## Appendix: Leakage resistance of a tungsten plug from passive voltage contrast

### Problem

A tungsten plug stands on a gate that is isolated from the grounded substrate except for a leak through the gate oxide. A steady, defocused electron beam delivers a current of magnitude $I$ to the plug. The signal $S$ is the current of electrons that leave the plug for good, divided by $I$. The readings below are made for this exercise and rounded as data are.

| Reading | $I$ (A) | $S$ |
|---|---|---|
| 1 | 2 × 10⁻¹⁵ | 1.449 |
| 2 | 2 × 10⁻¹⁴ | 1.109 |
| 3 | 6 × 10⁻¹⁵ | 1.266 |

Each $S$ has an independent standard error of 0.002, rounding included. The current scale, common to all readings, has a relative standard error of 2 %. The ratios of the currents are taken as exact, and so is the gain of the detector.

Find the leakage resistance $R$ and the electron yield $Y$ of the plug from readings 1 and 2, with their standard errors. Then test the model on reading 3.

### Model

Let $q>0$ be the elementary charge, $V\ge 0$ the voltage of the plug relative to the substrate, and $E$ the kinetic energy of an emitted electron in vacuum just outside the plug. The premises are:

- The emitted electrons have the spectrum $E/(E+W)^4$, where $W$ is the work function. The yield $Y>1$ counts all of them per incident electron and depends on neither $V$ nor $I$.
- An electron escapes if $E>qV$. This is a barrier for the total energy, level with the vacuum outside the plug at $V=0$. The other electrons return to the plug and are absorbed there.
- The leak is ohmic, and no other current reaches the plug.

For the plug, $W$ is set to the compiled value for polycrystalline tungsten, 4.55 eV (Richard Tran 2019). Its standard error is assumed to be 0.1 eV.

**Escaping fraction.** Writing $E=(E+W)-W$ in the numerator gives

$$\int_{qV}^{\infty}\frac{E\,dE}{(E+W)^4}=\frac{1}{2(W+qV)^2}-\frac{W}{3(W+qV)^3}=\frac{W+3qV}{6(W+qV)^3}.$$

At $V=0$ the integral is $1/(6W^2)$. With $u=qV/W$, the escaping fraction is therefore

$$F(u)=\frac{W^2(W+3qV)}{(W+qV)^3}=\frac{1+3u}{(1+u)^3}.$$

**Steady state.** The signal is $S=YF$. The beam brings in electrons at the rate $I/q$, and they leave at the rate $SI/q$. If $C$ is the capacitance of the node, its charge obeys

$$C\frac{dV}{dt}=I\,(YF-1)-\frac{V}{R}.$$

Since $F'(u)=-6u/(1+u)^4$, the right side falls as $V$ rises. It is positive at $V=0$ and negative at large $V$, so the node settles at a single voltage, where

$$S-1=YF-1=\frac{V}{IR}.\tag{1}$$

A larger $I$ lowers the slope of the line $V/(IR)$. Its crossing with the falling curve $YF-1$ then moves to larger $V$ and smaller $S$.

### Inversion

Equation (1) gives $u_i=qI_iR(S_i-1)/W$ for each reading. The ratio of the two scaled voltages thus follows from the data alone:

$$r=\frac{u_2}{u_1}=\frac{I_2(S_2-1)}{I_1(S_1-1)}.$$

Dividing $S_1=YF(u_1)$ by $S_2=YF(u_2)$ removes $Y$ and leaves one equation for $u_1$:

$$\frac{F(u_1)}{F(ru_1)}=\frac{S_1}{S_2}.\tag{2}$$

To count its roots, define the logarithmic slope

$$h(u)=-\frac{d\ln F}{d\ln u}=\frac{6u^2}{(1+u)(1+3u)}=\frac{6}{(1+1/u)(3+1/u)}.$$

It increases with $u$, from 0 towards 2. For $r>1$ the logarithm of the left side of (2) has the slope $h(ru_1)-h(u_1)>0$ with respect to $\ln u_1$. The left side therefore rises steadily. It starts from 1 at $u_1=0$ and tends to $r^2$, because $F$ approaches $3/u^2$ at large $u$. Equation (2) has one positive root if $1<S_1/S_2<r^2$, and none otherwise.

Here $r=$ 2.428 and $S_1/S_2=$ 1.307, so the condition is met. The root is $u_1=$ 0.2431, and $u_2=ru_1=$ 0.5902. The parameters follow from

$$R=\frac{W u_1}{qI_1(S_1-1)},\qquad Y=\frac{S_1}{F(u_1)}.$$

They are $R=$ 1.23 × 10¹⁵ Ω and $Y=$ 1.610. The plug stands at 1.11 V in reading 1 and at 2.69 V in reading 2.

### How errors carry through

The logarithmic differentials of $S=YF(u)$ and $u=qIR(S-1)/W$ are

$$\frac{dS}{S}=d\ln Y-h\,d\ln u,\qquad d\ln u=d\ln\frac{IR}{W}+\frac{dS}{S-1}.$$

Eliminating $d\ln u$ gives a linear relation that holds for every reading:

$$a_i\,dS_i=d\ln Y-h_i\,d\ln\frac{I_iR}{W},\qquad a_i=\frac{1}{S_i}+\frac{h_i}{S_i-1}.\tag{3}$$

**Errors of the signal.** With $I$ and $W$ fixed, relation (3) for readings 1 and 2 is a pair of equations for $d\ln R$ and $d\ln Y$. Its solution is

$$d\ln R=\frac{a_1dS_1-a_2dS_2}{h_2-h_1},\qquad d\ln Y=\frac{h_2a_1dS_1-h_1a_2dS_2}{h_2-h_1}.\tag{4}$$

The values are $h_1=$ 0.165, $h_2=$ 0.474, $a_1=$ 1.06 and $a_2=$ 5.25. Going to a larger current raises $h$ and lowers $S$, and both changes raise $a$. Reading 2 therefore contributes more to the error of $R$ than reading 1 when the errors $dS$ are equal in size.

For independent errors $\sigma$ of the two signals, the relative standard errors are

$$\sigma_{\ln R}=\sigma\,\frac{\sqrt{a_1^2+a_2^2}}{h_2-h_1},\qquad \sigma_{\ln Y}=\sigma\,\frac{\sqrt{h_2^2a_1^2+h_1^2a_2^2}}{h_2-h_1},$$

which come to 3.5 % for $R$ and 0.65 % for $Y$.

The linear step can be compared with a new solution of (2). Raising $S_2$ by $\sigma$ changes $R$ by −3.29 %, and lowering it by $\sigma$ changes $R$ by 3.51 %. Equation (4) gives changes of −3.40 % and 3.40 %.

**Errors of the current scale and the work function.** Equation (2) contains the currents through their ratio alone, and it does not contain $W$. A common scale error of the currents and an error of $W$ thus leave $u_1$, $u_2$ and $Y$ unchanged, while $R\propto W/I$. To first order, the three independent contributions add in quadrature:

$$\left(\frac{\sigma_R}{R}\right)^2=\sigma_{\ln R}^2+\left(\frac{\sigma_I}{I}\right)^2+\left(\frac{\sigma_W}{W}\right)^2.$$

The total is 4.6 %.

**Error of the plug voltage.** The voltage $V_2=I_2R(S_2-1)$ contains the error of $S_2$ twice, once directly and once through $R$. The two parts have opposite signs:

$$d\ln V_2=\frac{a_1}{h_2-h_1}dS_1+\left(\frac{1}{S_2-1}-\frac{a_2}{h_2-h_1}\right)dS_2+d\ln W.$$

The coefficient of $dS_2$ is −7.81, against −17.0 in $d\ln R$. The scale error of the current cancels in the product $I_2R$. The relative error of $V_2$ is therefore smaller than that of $R$.

**Effect of a gain error.** Suppose the detector gain were wrong by a small relative amount $g$, so that $dS_i=gS_i$. Since $a_iS_i=1+h_iS_i/(S_i-1)$, equation (4) would give

$$d\ln R=\frac{g}{h_2-h_1}\left(\frac{h_1S_1}{S_1-1}-\frac{h_2S_2}{S_2-1}\right).$$

The factor multiplying $g$ is −13.9 for these data. The gain error is thus amplified in $R$, and the quoted error of $R$ rests on the premise $g=0$.

### Test on the third reading

With the inferred $R$ and $Y$, equation (1) at $I_3$ has the root $u_3=$ 0.4274, which predicts $S_3=$ 1.2631. Inserting (4) into (3) gives the error of this prediction:

$$dS_3=\frac{(h_2-h_3)\,a_1dS_1+(h_3-h_1)\,a_2dS_2}{(h_2-h_1)\,a_3}.$$

The coefficients of $dS_1$ and $dS_2$ are 0.228 and 1.41. An error of the current scale or of $W$ does not enter, because the inferred $R$ keeps $IR/W$ unchanged.

The measured value minus the predicted one is 0.0029. Its standard error combines the error of reading 3 with that of the prediction:

$$\sigma\sqrt{1+\left(\frac{\partial S_3}{\partial S_1}\right)^2+\left(\frac{\partial S_3}{\partial S_2}\right)^2}.$$

This equals 0.0035. The difference is smaller in magnitude than one standard error, so reading 3 is consistent with the model.

The beam current $I$ is varied in the plot of the steady-state signal $S$, with $R=$ 1.23 × 10¹⁵ Ω, $Y=$ 1.610 and $W=$ 4.55 eV held fixed. The signal falls as the current rises. The curve passes through readings 1 and 2, which determine $R$ and $Y$, and reading 3 lies close to it.

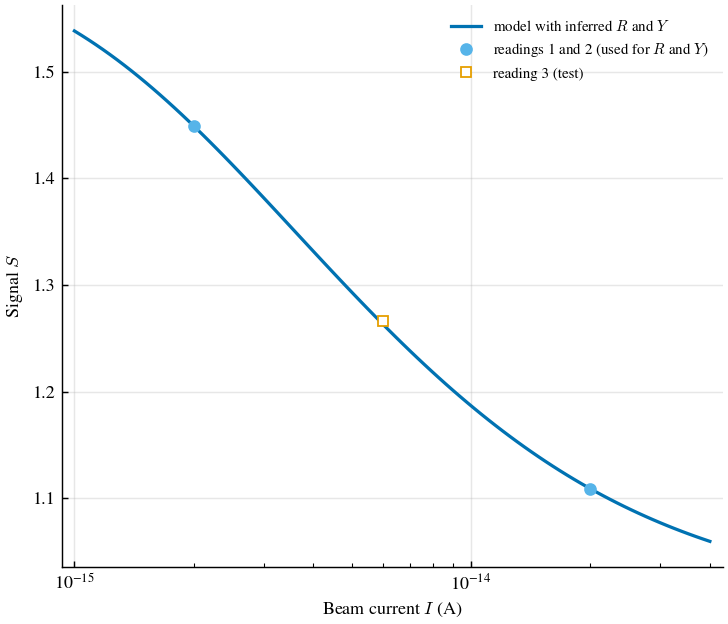

### Result

| Quantity | Value | Standard error |
|---|---|---|
| $R$ (Ω) | 1.23 × 10¹⁵ | 5.6 × 10¹³ |
| $Y$ | 1.610 | 0.010 |
| $V_2$ (V) | 2.69 | 0.075 |

These are values of the model under the stated premises. The errors of $R$ and $V_2$ include the assumed error of the work function.